\textbf{Student.} Three $p$ orbitals times two spin directions make six states. I am told that they split four and two in a zinc-blende crystal, and into three pairs in wurtzite. Which part of this is symmetry, and which part is a model?

\textbf{Lecturer.} The multiplicities are symmetry. The spacings need two energies and one modelling premise. These are the premises.

First, at the zone centre we keep three real orbitals $X,Y,Z$ that transform like the coordinates $x,y,z$, and we restrict the Hamiltonian to their six products with spin. Second, the Hamiltonian is invariant under time reversal. Third, the quasi-cubic premise: the wurtzite Hamiltonian is that of a cubic crystal with point group $T_d$, plus one spin-independent term with the symmetry $C_{6v}$. The $z$ axis is the hexagonal axis and lies along a $[111]$ direction of the cubic crystal. The planes $x=0$ and $y=0$ are mirror planes of $C_{6v}$. All energies are electron energies, so ``higher'' means nearer to the conduction band when the six states form the valence-band edge.

\textbf{Student.} Wurtzite has screw axes and glide planes. Why may you use a point group at all?

\textbf{Lecturer.} Because we stay at $\mathbf k=0$. A translation acts there as the factor 1, so the symmetry operations multiply like their rotational parts. Those parts form $C_{6v}$.

\textbf{Student.} And why the star in $T_d^*$ and $C_{6v}^*$?

\textbf{Lecturer.} A rotation by $\varphi$ about $z$ multiplies a spin state with $s_z=\pm\frac12$ by $e^{\mp i\varphi/2}$. At $\varphi=2\pi$ the factor is $-1$. The double group therefore counts the $2\pi$ rotation as an element $\bar E$ different from the identity $E$. In every representation that contains the spin once, $\bar E$ is $-1$, and the character of $\bar E g$ is minus that of $g$. One column for $g$ thus covers both.

\textbf{Student.} Then show me the cubic reduction. With characters, please, since I do not trust counting.

\textbf{Lecturer.} We need a convention for improper operations. Write each as inversion times a proper rotation. Inversion reverses $X,Y,Z$ and leaves spin unchanged. The column $S_4$ below means inversion times a rotation by $\pi/2$, and $\sigma_d$ means inversion times a rotation by $\pi$. The vector representation is called $\Gamma_{15}$, the spin representation $\Gamma_6$, and the remaining rows are the other double-valued irreducible representations of $T_d^*$:
\begin{equation}
\begin{array}{l|ccccc}
 & E & C_3 & C_2 & S_4 & \sigma_d\\ \hline
\Gamma_{15} & 3 & 0 & -1 & -1 & 1\\
\Gamma_6 & 2 & 1 & 0 & \sqrt2 & 0\\
\Gamma_7 & 2 & 1 & 0 & -\sqrt2 & 0\\
\Gamma_8 & 4 & -1 & 0 & 0 & 0\\ \hline
\Gamma_{15}\times\Gamma_6 & 6 & 0 & 0 & -\sqrt2 & 0
\end{array}
\label{eq:td}
\end{equation}
The last row is the product of the first two. It is also the sum of the rows $\Gamma_7$ and $\Gamma_8$. Irreducible characters are linearly independent, so the decomposition is unique:
\begin{equation}
\Gamma_{15}\times\Gamma_6=\Gamma_8+\Gamma_7 .
\end{equation}

\textbf{Student.} The two-fold level has total angular momentum $\frac12$, just like a bare spin. Should it not be $\Gamma_6$ again?

\textbf{Lecturer.} Look at the column $S_4$. Proper rotations treat the two doublets alike, but the orbitals are odd under inversion and the bare spin is even. That reverses the sign of the character for $S_4$, from $\sqrt2$ to $-\sqrt2$. Hence $\Gamma_7$.

\textbf{Student.} Fine. Symmetry gives two levels. What makes their separation a single number?

\textbf{Lecturer.} Let us find the most general Hamiltonian. Any Hermitian operator on the six states can be written as $A_0+\sum_i A_i\sigma_i$, where the $A$'s are Hermitian and act on the orbitals, and the $\sigma_i$ are Pauli matrices. Time reversal complex-conjugates matrices in the real basis $X,Y,Z$ and reverses $\sigma_i$. Invariance makes $A_0$ real symmetric and each $A_i$ imaginary antisymmetric. Every imaginary antisymmetric $3\times3$ matrix is a real combination of
\begin{equation}
(L_i)_{jk}=-i\,\epsilon_{ijk},\qquad [L_x,L_y]=iL_z,\qquad \mathbf L^2=2 .
\end{equation}
These are dimensionless angular-momentum matrices for $l=1$.

\textbf{Student.} That still leaves nine coefficients $M_{ij}$ in $\sum_{ij} M_{ij}L_i\sigma_j$.

\textbf{Lecturer.} Now use $T_d$. Both $\mathbf L$ and $\boldsymbol\sigma$ transform as axial vectors, and the axial vector is irreducible in $T_d$. Invariance requires the matrix $M$ to commute with that representation. By Schur's lemma $M$ is a multiple of the unit matrix. The same lemma, applied to $\Gamma_{15}$, makes $A_0$ a constant, which we drop. With a convenient name for the one coefficient left,
\begin{equation}
H_{\rm cub}=\frac{\Delta_{so}}{3}\,\mathbf L\cdot\boldsymbol\sigma .
\label{eq:cub}
\end{equation}

\textbf{Student.} Why the factor $\frac13$?

\textbf{Lecturer.} So that $\Delta_{so}$ is the gap. Set $\mathbf J=\mathbf L+\frac12\boldsymbol\sigma$ and square it:
\begin{equation}
\mathbf J^2=\mathbf L^2+\mathbf L\cdot\boldsymbol\sigma+\tfrac34
\quad\Rightarrow\quad
\mathbf L\cdot\boldsymbol\sigma=j(j+1)-\tfrac{11}{4}.
\end{equation}
For $j=\frac32$ this is $1$, and for $j=\frac12$ it is $-2$. The fourfold level must be $\Gamma_8$ and the twofold one $\Gamma_7$, so
\begin{equation}
E(\Gamma_8)=\tfrac13\Delta_{so},\qquad E(\Gamma_7)=-\tfrac23\Delta_{so},\qquad
E(\Gamma_8)-E(\Gamma_7)=\Delta_{so}.
\end{equation}
A positive $\Delta_{so}$ puts $\Gamma_8$ on top.

\textbf{Student.} Now you want to lower the symmetry to $C_{6v}$. But $T_d$ has no sixfold axis, so $C_{6v}$ is not a subgroup of $T_d$. You cannot simply restrict the representations.

\textbf{Lecturer.} Correct, and I shall not. What saves us is equation~(\ref{eq:cub}). The product $\mathbf L\cdot\boldsymbol\sigma$ is invariant under every rotation, including those about $z$ by $\pi/3$, and under inversion. On these six states the cubic Hamiltonian thus has more symmetry than $T_d$ demands. It is invariant under $C_{6v}^*$ as well, and so is its sum with a $C_{6v}$-invariant term. We can classify the states of that sum directly in $C_{6v}^*$.

\textbf{Student.} With another character table?

\textbf{Lecturer.} The quantum number $m$ of $J_z$ is quicker. A rotation by $\pi/3$ multiplies a state by $e^{-i\pi m/3}$. A mirror plane containing $z$ takes $m$ to $-m$. For half-integer $m$ with $|m|\le\frac52$ the two phases of a pair $\pm m$ differ, and the mirror exchanges the two states. No single combination is left invariant, so each pair carries an irreducible two-dimensional representation. Its character for the sixfold rotation $C_6$ is $2\cos(\pi m/3)$:
\begin{equation}
\begin{array}{c|ccc}
|m| & \tfrac12 & \tfrac32 & \tfrac52\\ \hline
\chi(C_6) & \sqrt3 & 0 & -\sqrt3\\
\text{name in }C_{6v}^* & \Gamma_7 & \Gamma_9 & \Gamma_8
\end{array}
\end{equation}
Now count. The orbitals have $m_l=1,0,-1$ and the spin adds $\pm\frac12$. The value $|m|=\frac32$ arises from one pair, and $|m|=\frac12$ from two pairs. Therefore
\begin{equation}
\text{six states}\;\to\;\Gamma_9+\Gamma_7+\Gamma_7 .
\end{equation}
As a check, the character of the six states for $C_6$ is the vector character $1+2\cos(\pi/3)=2$ times the spin character $\sqrt3$. The sum $0+\sqrt3+\sqrt3$ agrees.

\textbf{Student.} You now have a $\Gamma_7$ in $T_d^*$ and a $\Gamma_7$ in $C_{6v}^*$. Are they the same thing?

\textbf{Lecturer.} No. A label has meaning within its own group. In $T_d^*$ the bare spin is $\Gamma_6$, while in $C_{6v}^*$ it is $\Gamma_7$. From here on, all labels belong to $C_{6v}^*$.

\textbf{Student.} Then what is the extra term in the Hamiltonian?

\textbf{Lecturer.} It is spin-independent, so it is a real symmetric matrix on $X,Y,Z$. Under $C_{6v}$ the orbital $Z$ is invariant, while $X$ and $Y$ form an irreducible pair. By Schur's lemma the matrix is diagonal, with one energy for $Z$ and another shared by $X$ and $Y$. Put the energy of $Z$ at zero and call the other $\Delta_{cr}$. Since $L_z^2$ is $1$ on $X,Y$ and $0$ on $Z$,
\begin{equation}
H=\Delta_{cr}L_z^2+\frac{\Delta_{so}}{3}\,\mathbf L\cdot\boldsymbol\sigma .
\label{eq:h}
\end{equation}
This fixes the sign convention: $\Delta_{cr}<0$ means that $Z$ lies above $X$ and $Y$ before spin-orbit coupling acts.

\textbf{Student.} I object. In a hexagonal crystal the $z$ direction is special. Why should the spin-orbit term not notice?

\textbf{Lecturer.} Symmetry does let it notice. Repeat the search for invariants bilinear in $\mathbf L$ and $\boldsymbol\sigma$. The axial component along $z$ and the pair in the plane belong to different representations of $C_{6v}$, so they do not combine with each other. The rotations leave three candidates: $L_z\sigma_z$, $L_x\sigma_x+L_y\sigma_y$ and $L_x\sigma_y-L_y\sigma_x$. The mirror $x\to-x$ keeps the $x$ component of an axial vector and reverses the other two. That removes the third candidate. The general form is
\begin{equation}
\lambda_\parallel L_z\sigma_z+\lambda_\perp(L_x\sigma_x+L_y\sigma_y).
\end{equation}
The third premise sets $\lambda_\parallel=\lambda_\perp=\Delta_{so}/3$. This is the model part you asked about at the start. The representations do not depend on it, but the energy formula does.

\textbf{Student.} Agreed, as a premise. Now diagonalise a $6\times6$ matrix for me.

\textbf{Lecturer.} It falls into small blocks, because $H$ commutes with $J_z$. Choose the orbital states
\begin{equation}
|\pm1\rangle=\mp\frac{X\pm iY}{\sqrt2},\qquad |0\rangle=Z ,
\end{equation}
and define $L_\pm=L_x\pm iL_y$ and $\sigma_\pm=\frac12(\sigma_x\pm i\sigma_y)$. Multiplying out gives
\begin{equation}
\mathbf L\cdot\boldsymbol\sigma=L_z\sigma_z+L_+\sigma_-+L_-\sigma_+ .
\end{equation}
For $m=\frac32$ there is the single state $|1\uparrow\rangle$. The term $L_+\sigma_-$ gives zero because $m_l$ cannot be raised above 1, and $L_-\sigma_+$ gives zero because the spin is already up. What remains is
\begin{equation}
E(\Gamma_9)=\Delta_{cr}+\tfrac13\Delta_{so}.
\label{eq:nine}
\end{equation}

\textbf{Student.} And for $m=\frac12$?

\textbf{Lecturer.} There are two states, $|1\downarrow\rangle$ and $|0\uparrow\rangle$. On the first, $L_z\sigma_z=-1$; on the second it is zero. They are connected by $L_+|0\rangle=\sqrt2\,|1\rangle$. In this order
\begin{equation}
H_{1/2}=\begin{pmatrix}\Delta_{cr}-\frac13\Delta_{so} & g\\ g & 0\end{pmatrix},
\qquad g=\frac{\sqrt2}{3}\Delta_{so}.
\label{eq:block}
\end{equation}
The blocks with $m=-\frac12$ and $m=-\frac32$ are time-reversed copies and have the same energies.

\textbf{Student.} So the two $\Gamma_7$ levels repel each other, while $\Gamma_9$ has no partner.

\textbf{Lecturer.} Exactly: the two have the same representation, so symmetry permits $g$. Now find their energies $E$ from the characteristic equation
\begin{equation}
E^2-\left(\Delta_{cr}-\tfrac13\Delta_{so}\right)E-\tfrac29\Delta_{so}^2=0 .
\label{eq:char}
\end{equation}
We want separations from $\Gamma_9$, so substitute $E=E(\Gamma_9)-\delta$. The sum of the two roots $\delta$ is twice $E(\Gamma_9)$ minus the trace of the block:
\begin{equation}
\delta_++\delta_-=2\Delta_{cr}+\tfrac23\Delta_{so}-\Delta_{cr}+\tfrac13\Delta_{so}
=\Delta_{so}+\Delta_{cr}.
\label{eq:sum}
\end{equation}
Their product is the left side of (\ref{eq:char}) evaluated at $E=E(\Gamma_9)$:
\begin{equation}
\delta_+\delta_-=\left(\Delta_{cr}+\tfrac13\Delta_{so}\right)\tfrac23\Delta_{so}-\tfrac29\Delta_{so}^2
=\tfrac23\Delta_{so}\Delta_{cr}.
\label{eq:prod}
\end{equation}
Sum and product fix the quadratic equation
\begin{equation}
\delta^2-(\Delta_{so}+\Delta_{cr})\,\delta+\tfrac23\Delta_{so}\Delta_{cr}=0 .
\end{equation}
Call the higher of the two $\Gamma_7$ levels $\Gamma_{7+}$. It has the smaller $\delta$, hence the minus sign before the root:
\begin{equation}
E(\Gamma_9)-E(\Gamma_{7\pm})=\frac{\Delta_{so}+\Delta_{cr}}2\mp
\sqrt{\left(\frac{\Delta_{so}+\Delta_{cr}}2\right)^2-\frac23\Delta_{so}\Delta_{cr}} .
\label{eq:main}
\end{equation}

\textbf{Student.} There is a subtraction under the root. Could it turn negative?

\textbf{Lecturer.} Expand and regroup:
\begin{equation}
\left(\frac{\Delta_{so}+\Delta_{cr}}2\right)^2-\frac23\Delta_{so}\Delta_{cr}
=\frac14\left(\Delta_{cr}-\tfrac13\Delta_{so}\right)^2+\frac29\Delta_{so}^2 .
\end{equation}
A sum of squares is not negative. The derivation used no sign for $\Delta_{cr}$, so (\ref{eq:main}) holds for both signs, with the root taken as non-negative.

\textbf{Student.} Test it. Switch off the hexagonal field.

\textbf{Lecturer.} For $\Delta_{cr}=0$ and $\Delta_{so}>0$ the separations are $0$ and $\Delta_{so}$. The levels $\Gamma_9$ and $\Gamma_{7+}$ merge into the fourfold cubic level, and $\Gamma_{7-}$ is the cubic doublet.

\textbf{Student.} Now the case I care about, a negative $\Delta_{cr}$. Does $\Gamma_9$ stay on top?

\textbf{Lecturer.} Take $\Delta_{so}>0$ and $\Delta_{cr}<0$. By (\ref{eq:prod}) the product $\delta_+\delta_-$ is negative. The two separations have opposite signs, and $\delta_+$ is the smaller one. Thus
\begin{equation}
E(\Gamma_{7+})>E(\Gamma_9)>E(\Gamma_{7-}).
\label{eq:order}
\end{equation}
If both parameters are positive, sum and product are positive, so both separations are positive and $\Gamma_9$ is the top level.

The level energies $E/\Delta_{so}$ are plotted against $\Delta_{cr}/\Delta_{so}$ for fixed $\Delta_{so}>0$, with the energy of $Z$ before spin-orbit coupling as zero. The $\Gamma_9$ line crosses $\Gamma_{7+}$ at $\Delta_{cr}=0$, where the top level changes, while the two $\Gamma_7$ curves avoid each other.

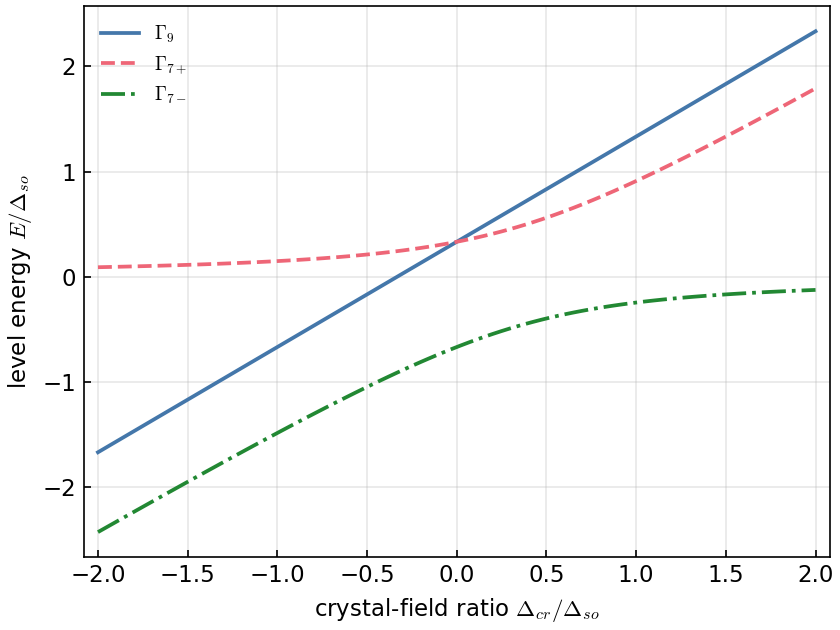

\textbf{Student.} Suppose the negative crystal field dominates. The $X,Y$ states sit by themselves below $Z$. Is the gap between $\Gamma_9$ and $\Gamma_{7-}$ then the full $\Delta_{so}$?

\textbf{Lecturer.} Let (\ref{eq:prod}) answer. Hold $\Delta_{cr}<0$ fixed and let $\Delta_{so}$ go to zero. Then (\ref{eq:main}) gives $\delta_+\to\Delta_{cr}$, and
\begin{equation}
\frac{\delta_-}{\Delta_{so}}=\frac{2\Delta_{cr}}{3\,\delta_+}\;\to\;\frac23 .
\end{equation}
The gap approaches $\frac23\Delta_{so}$. You can read this from the diagonal elements: $L_z\sigma_z$ shifts $|1\uparrow\rangle$ by $+\frac13\Delta_{so}$ and $|1\downarrow\rangle$ by $-\frac13\Delta_{so}$. The missing third belongs to the coupling with $Z$, which is of second order in this limit.

\textbf{Student.} How would light tell $\Gamma_{7+}$ from $\Gamma_9$?

\textbf{Lecturer.} Add two premises: the conduction state has an orbital $S$ that is invariant under $C_{6v}$, and light acts through the spin-independent momentum operator. For polarisation along $z$ the matrix element is $\langle S|p_z|\psi\rangle$. The mirrors $x\to-x$ and $y\to-y$ leave $S$ and $p_z$ unchanged and reverse $X$ and $Y$, respectively. The $X$ and $Y$ parts therefore drop out, and the strength is proportional to the weight $w$ of $Z$ in the state. The $\Gamma_9$ states $|1\uparrow\rangle$ and $|{-1}\downarrow\rangle$ contain no $Z$, so for this polarisation $\Gamma_9$ is forbidden.

\textbf{Student.} And $w$ for the $\Gamma_7$ levels?

\textbf{Lecturer.} The second row of (\ref{eq:block}) says $g\,c_1=E\,c_2$ for an eigenvector $(c_1,c_2)$. With $g\neq0$ the vector is proportional to $(E,g)$, and normalising it gives
\begin{equation}
w_\pm=\frac{g^2}{E(\Gamma_{7\pm})^2+g^2},\qquad w_++w_-=1 .
\label{eq:w}
\end{equation}
The sum rule follows because the two eigenvectors are an orthonormal basis of the block.

\textbf{Student.} Put in numbers for AlN.

\textbf{Lecturer.} We take the assumed model parameters $\Delta_{cr}=-200$~meV and $\Delta_{so}=20$~meV. The half-sum in (\ref{eq:main}) is $-90.0$~meV and the root is $103.8$~meV. Hence
\begin{equation}
\begin{aligned}
E(\Gamma_9)-E(\Gamma_{7+})&=-193.8\ \text{meV},\\
E(\Gamma_9)-E(\Gamma_{7-})&=13.8\ \text{meV}.
\end{aligned}
\end{equation}
The signs reproduce the order (\ref{eq:order}): $\Gamma_{7+}$ is the top of the model's valence band.

\textbf{Student.} And the transition energies?

\textbf{Lecturer.} For wurtzite AlN at room temperature the compiled fundamental gap at $\Gamma$ is $6.015$~eV (Feneberg 2010). We identify it with the distance from the highest valence level, $\Gamma_{7+}$, to the conduction edge. Adding the model's separations, and using (\ref{eq:w}) for the weights, gives
\begin{equation}
\begin{array}{c|cc}
\text{valence level} & \text{distance to conduction edge (eV)} & \text{weight of }Z\\ \hline
\Gamma_{7+} & 6.015 & 0.9979\\
\Gamma_9 & 6.209 & 0\\
\Gamma_{7-} & 6.223 & 0.0021
\end{array}
\end{equation}

\textbf{Student.} So the lowest transition couples to light polarised along the hexagonal axis, because the top state is mostly $Z$.

\textbf{Lecturer.} Yes. The splittings and weights are results of the model with the two assumed energies. The order of the levels needs less: within the quasi-cubic Hamiltonian (\ref{eq:h}), it follows from $\Delta_{so}>0$ and $\Delta_{cr}<0$ alone.